\section*{Reading an activation energy from two laser pulses}

A rectangular visible laser pulse of length $t_p=10$ ns strikes a copper surface that carries a chlorinated adlayer. The pulse heats the surface, and part of the adlayer desorbs. Two such pulses, each on a freshly prepared adlayer, are to yield the activation energy $E$ and the prefactor $v$ of the desorption step.

The readings below are made up for this exercise and rounded as data are. The peak temperature rise $\Delta T$ comes from an optical thermometer. The removed fraction $f$ comes from the chlorine signal before the pulse and at a time $M t_p$ after the start of the pulse, with $M=100$. The initial temperature is $T_0=300$ K.

\begin{center}
\begin{tabular}{lcc}
pulse & $\Delta T$ (K) & $f$ \\ \hline
1 & 605 & 0.12 \\
2 & 748 & 0.67
\end{tabular}
\end{center}

Each fraction has an independent standard error $\sigma_f=0.01$. The thermometer has a common relative scale error with standard deviation $\sigma_\eta=0.02$, independent of the errors in $f$. No other errors are included.

\subsection*{The model}

The premises are these.
\begin{itemize}
\item The absorbed flux $q$ is constant during the pulse, uniform across the surface, and deposited at the surface itself.
\item Copper is a semi-infinite solid with constant thermal properties. The adlayer has the surface temperature and no heat capacity of its own, and desorption takes up no heat.
\item The coverage $\theta$ obeys a first-order law with constant $E$ and $v$, and nothing readsorbs:
\end{itemize}
\begin{equation}
\frac{d\theta}{dt}=-v\,e^{-E/kT(t)}\,\theta .
\label{rate}
\end{equation}
Here $k$ is the Boltzmann constant and $T$ is the absolute surface temperature.

\textbf{Predict.} Which single number, formed from $f$, is proportional to $v$?

\textbf{Compare.} Dividing \eqref{rate} by $\theta$ and integrating gives
\begin{equation}
X\equiv-\ln(1-f)=\int_0^{Mt_p}v\,e^{-E/kT(t)}\,dt .
\label{X}
\end{equation}
So $X$, the integrated rate, is proportional to $v$, while $f$ itself is not. The readings give $X_1=0.128$ and $X_2=1.11$.

\subsection*{The temperature history}

Let $e$ be the thermal effusivity, the square root of the product of thermal conductivity, density and specific heat. By the half-space heat kernel, unit energy per area released at the surface at time zero raises the surface temperature by $1/(e\sqrt{\pi t})$. Superposing such releases for a constant flux gives
\begin{equation}
T-T_0=\frac{q}{e}\int_0^t\frac{dt'}{\sqrt{\pi t'}}=\frac{2q}{e}\sqrt{\frac{t}{\pi}},\qquad 0\le t\le t_p .
\end{equation}
The maximum is reached at $t_p$, with $\Delta T=(2q/e)\sqrt{t_p/\pi}$ and $T_p=T_0+\Delta T$.

\textbf{Predict.} How can the cooling curve be found without solving the heat equation again?

\textbf{Compare.} Switching off the flux is the same as adding the flux $-q$ from $t_p$ onward. With $w=(T-T_0)/\Delta T$,
\begin{equation}
w=\begin{cases}\sqrt{t/t_p}, & t\le t_p,\\[2pt] \sqrt{t/t_p}-\sqrt{t/t_p-1}, & t>t_p.\end{cases}
\label{w}
\end{equation}
Since $\Delta T$ is measured, neither $q$ nor $e$ is needed.

\subsection*{How long is the surface hot?}

Desorption depends on the time spent near the peak. Invert \eqref{w} to obtain the time as a function of temperature. During heating, $t/t_p=w^2$. During cooling, the reciprocal of $w$ is $\sqrt{t/t_p}+\sqrt{t/t_p-1}$, so adding $w$ and $1/w$ gives
\begin{equation}
\frac{t}{t_p}=\frac14\left(w+\frac1w\right)^2 .
\end{equation}
The time spent per unit of $w$, in units of $t_p$, is therefore $2w$ during heating and $(w^{-3}-w)/2$ during cooling. Wherever both branches contribute, their sum is
\begin{equation}
g(w)=\frac{3w+w^{-3}}{2}.
\label{g}
\end{equation}

\textbf{Predict.} Does cooling contribute to the time density exactly at the peak, $w=1$? Does it affect the slope there?

\textbf{Compare.} At $w=1$ heating gives 2 and cooling gives 0. The slopes are $2$ and $-2$, so they cancel. With $y=1-w$, the sum is $g=2+O(y^2)$. Cooling leaves the leading term alone and removes the linear correction that heating would bring by itself.

Now take the peak rate out of the integral. Define
\begin{equation}
r=\frac{\Delta T}{T_p},\qquad a=\frac{E\,\Delta T}{kT_p^2}.
\end{equation}
Because $T=T_p(1-ry)$,
\begin{equation}
e^{-E/kT}=e^{-E/kT_p}\exp\!\left(-\frac{ay}{1-ry}\right),
\end{equation}
and \eqref{X} becomes $X=v t_p e^{-E/kT_p}J$, with
\begin{equation}
J=\int_0^1 2w\,e^{-ay/(1-ry)}dw+\int_{w_M}^1\frac{w^{-3}-w}{2}\,e^{-ay/(1-ry)}dw .
\label{J}
\end{equation}
The lower limit $w_M=\sqrt M-\sqrt{M-1}$ is the value of $w$ at the second chlorine reading.

\textbf{Predict.} For large $a$, which range of $y$ matters, and what does $J$ become?

\textbf{Compare.} The range has a width of order $1/a$. Put $y=z/a$ and expand at fixed $r$ and $M$. The parts of the integrals at a fixed distance from the peak are exponentially small in $a$, so
\begin{equation}
J=\frac1a\int_0^\infty e^{-z}\left(2-\frac{2r z^2}{a}+O(a^{-2})\right)dz
=\frac2a\left(1-\frac{2kT_p}{E}+O(a^{-2})\right),
\label{Jexp}
\end{equation}
where $r/a=kT_p/E$ was used. To leading order for $kT_p^2\ll E\,\Delta T$,
\begin{equation}
X=v\,e^{-E/kT_p}\,t_{\mathrm{eff}},\qquad t_{\mathrm{eff}}=\frac{2t_p\,kT_p^2}{E\,\Delta T}.
\label{main}
\end{equation}
The pulse acts as if the surface had been held at $T_p$ for the effective desorption time $t_{\mathrm{eff}}$.

\subsection*{Inverting the result}

The unknown $E$ appears in \eqref{main} both in the exponent and in the effective time.

\textbf{Predict.} Must a transcendental equation be solved to find $E$ from two pulses?

\textbf{Compare.} No. Collect the measured quantities on one side:
\begin{equation}
Y_i\equiv\frac{X_i\,\Delta T_i}{T_i^2}=\frac{2kt_pv}{E}\,e^{-E/kT_i},\qquad T_i=T_0+\Delta T_i .
\label{Y}
\end{equation}
The factor $1/E$ is the same for both pulses and cancels in the ratio. With
\begin{equation}
L=\ln\frac{Y_2}{Y_1},\qquad D=\frac1{T_1}-\frac1{T_2},
\end{equation}
the solution is
\begin{equation}
E=\frac{kL}{D},\qquad v=\frac{Y_1E}{2kt_p}\,e^{E/kT_1}.
\label{inv}
\end{equation}
The pulse length has dropped out of $E$. A wrong $t_p$ common to both pulses would change $v$ alone, in inverse proportion.

The readings give $L=2.08$ and
\begin{equation}
E=1.19\ \mathrm{eV},\qquad \log_{10}(v/\mathrm{s^{-1}})=14.43.
\end{equation}
The effective times follow as 1.96 ns for pulse 1 and 2.13 ns for pulse 2. The expansion parameter $a$ is 10.2 for pulse 1 and 9.39 for pulse 2. Its finite size calls for a correction, which is made below.

\subsection*{Errors in the removed fractions}

\textbf{Predict.} Both fractions have the same absolute error. Which pulse contributes more to the error in $E$?

\textbf{Compare.} Differentiating $X=-\ln(1-f)$ gives the standard error of $\ln X_i$,
\begin{equation}
s_i=\frac{\sigma_f}{(1-f_i)X_i}.
\end{equation}
The values are $s_1=0.0889$ and $s_2=0.0273$, so the weaker pulse contributes more. To first order, a small change $x_i$ in $\ln X_i$ changes the results by
\begin{align}
\delta E&=\frac{k}{D}(x_2-x_1),\label{dE}\\
\delta\ln v&=\left(\frac{T_2}{T_2-T_1}+\frac1L\right)x_2-\left(\frac{T_1}{T_2-T_1}+\frac1L\right)x_1 .
\label{dv}
\end{align}
The second line follows from \eqref{inv}: $\delta\ln v=x_1+(1/E+1/kT_1)\,\delta E$, with $kT_1D=k(T_2-T_1)/T_2$.

Independent errors add in squares. The fractions thus contribute 0.053 eV to the standard error of $E$ and 0.64 to that of $\ln v$. Both grow when the peak temperatures move closer together at fixed $s_i$ and $L$, because $D$ and $T_2-T_1$ stand in the denominators.

\subsection*{Errors in the temperature scale}

Let every true temperature rise be $(1+\eta)$ times its reading, while $T_0$ is correct.

\textbf{Predict.} Does this common error also get amplified by $1/D$?

\textbf{Compare.} Use $\Delta T_i/T_i=1-T_0/T_i$. Then, at $\eta=0$,
\begin{align}
\frac{\partial L}{\partial\eta}&=2\left(\frac{\Delta T_1}{T_1}-\frac{\Delta T_2}{T_2}\right)=-2T_0D,\\
\frac{\partial D}{\partial\eta}&=-D+T_0D\left(\frac1{T_1}+\frac1{T_2}\right).
\end{align}
Both derivatives contain the factor $D$, which cancels the denominator in \eqref{inv}:
\begin{equation}
\frac{\partial E}{\partial\eta}=E\left[1-T_0\left(\frac1{T_1}+\frac1{T_2}\right)\right]-2kT_0 .
\label{Eeta}
\end{equation}
The common error is not amplified by $1/D$. The same substitution in $\ln v$ gives
\begin{equation}
\frac{\partial\ln v}{\partial\eta}=-T_0\left[\frac{E}{kT_1T_2}+\frac1{T_1}+\frac1{T_2}+\frac{2k}{E}\right].
\label{veta}
\end{equation}
Multiplied by $\sigma_\eta$, the magnitudes are 0.008 eV for $E$ and 0.10 for $\ln v$. For these data both are smaller than the contributions of the fractions. The total standard errors are
\begin{equation}
\sigma_E=0.054\ \mathrm{eV},\qquad \sigma_{\ln v}=0.65.
\end{equation}

\subsection*{Correcting for finite $a$}

The closed form replaced $J$ by $2/a$. Define the ratio $C_i=a_iJ_i/2$, with $J_i$ from \eqref{J}.

\textbf{Predict.} If $C_1$ and $C_2$ were equal, which parameter would remain unchanged?

\textbf{Compare.} With $C_i$ included, $Y_i/C_i$ takes the place of $Y_i$ in \eqref{Y}, and
\begin{equation}
E=\frac{k}{D}\ln\frac{Y_2\,C_1}{Y_1\,C_2},\qquad v=\frac{X_1\,e^{E/kT_1}}{t_pJ_1}.
\label{iter}
\end{equation}
Equal ratios would leave $E$ unchanged and alter $v$ alone. At the first estimate of $E$, numerical integration gives $C_1=0.913$ and $C_2=0.901$. Insert these in \eqref{iter}, recompute the ratios with the new $E$, and apply \eqref{iter} once more. The result is
\begin{equation}
E=1.20\ \mathrm{eV},\qquad \log_{10}(v/\mathrm{s^{-1}})=14.51.
\end{equation}
Put back into the full time integral \eqref{X}, these parameters return the fractions 0.120 and 0.670, which are the readings. The shifts of $E$ and $\ln v$ from the closed-form values are smaller than $\sigma_E$ and $\sigma_{\ln v}$.

With the standard errors of the closed form attached, the inferred parameters are
\begin{equation}
E=(1.20\pm0.05)\ \mathrm{eV},\qquad
\log_{10}(v/\mathrm{s^{-1}})=14.5\pm0.3.
\end{equation}

\subsection*{Predicting a third pulse}

A third pulse of the same length is planned with $\Delta T_3=680$ K, between the first two.

\textbf{Predict.} The prefactor is uncertain by a factor of about $e^{\sigma_{\ln v}}=1.9$. Is the predicted $X_3$ equally uncertain?

\textbf{Compare.} Equation \eqref{Y} makes $\ln Y$ a linear function of $1/T_p$. The third pulse therefore lies on the straight line through the first two:
\begin{equation}
\ln Y_3=(1-\lambda)\ln Y_1+\lambda\ln Y_2,\qquad \lambda=\frac{1/T_1-1/T_3}{1/T_1-1/T_2}.
\end{equation}
For errors in the fractions alone, the standard error of $\ln X_3$ is
\begin{equation}
s_3=\sqrt{(1-\lambda)^2s_1^2+\lambda^2s_2^2}.
\end{equation}
With $\lambda=0.561$ this is 0.0419. The closed form predicts $X_3=0.428$ and a removed fraction $f_3=1-e^{-X_3}=0.35$, with a standard error of $(1-f_3)X_3s_3=0.012$.

Combining the same errors of $E$ and $\ln v$ as if they were independent would give 0.93 for $\ln X_3$. That larger value is wrong, because \eqref{dE} and \eqref{dv} contain the same $x_1$ and $x_2$. An error that raises $E$ through $x_2$ also raises $v$, and the two changes largely compensate at $T_3$. To predict further pulses, keep the two values $Y_1$ and $Y_2$ with their errors, or quote the covariance of $E$ and $\ln v$ along with their standard errors.

The standard error of $\ln X_3$ with the shared errors kept has its minimum between the two measured pulses, close to pulse 2, and stays far below the value for independent $E$ and $\ln v$ over the whole range shown. Both curves are plotted against the peak temperature rise $\Delta T_3$ of the third pulse, with the readings of pulses 1 and 2 held fixed and only the errors in the fractions included, $\sigma_f=0.01$.

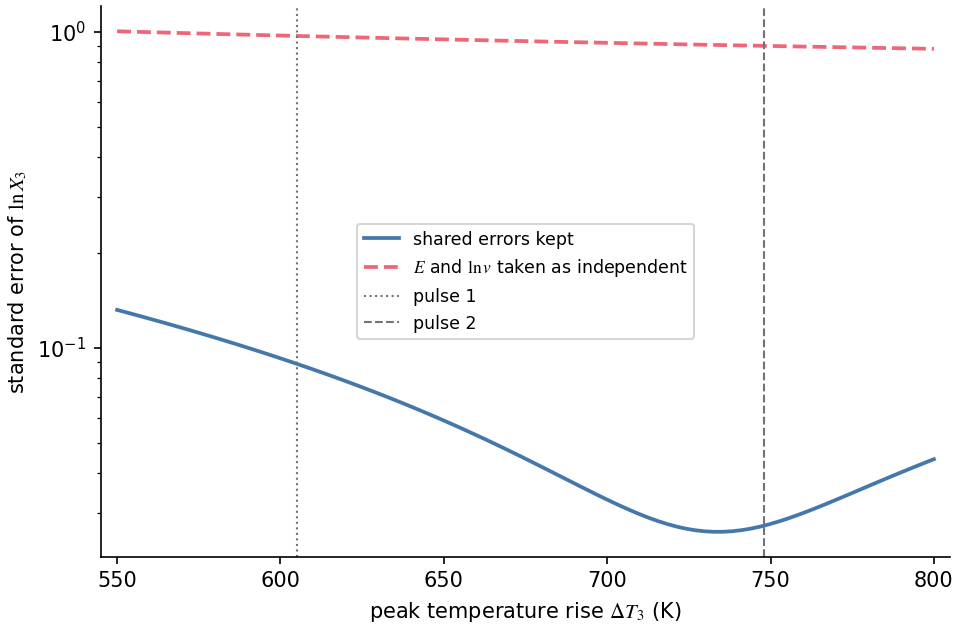

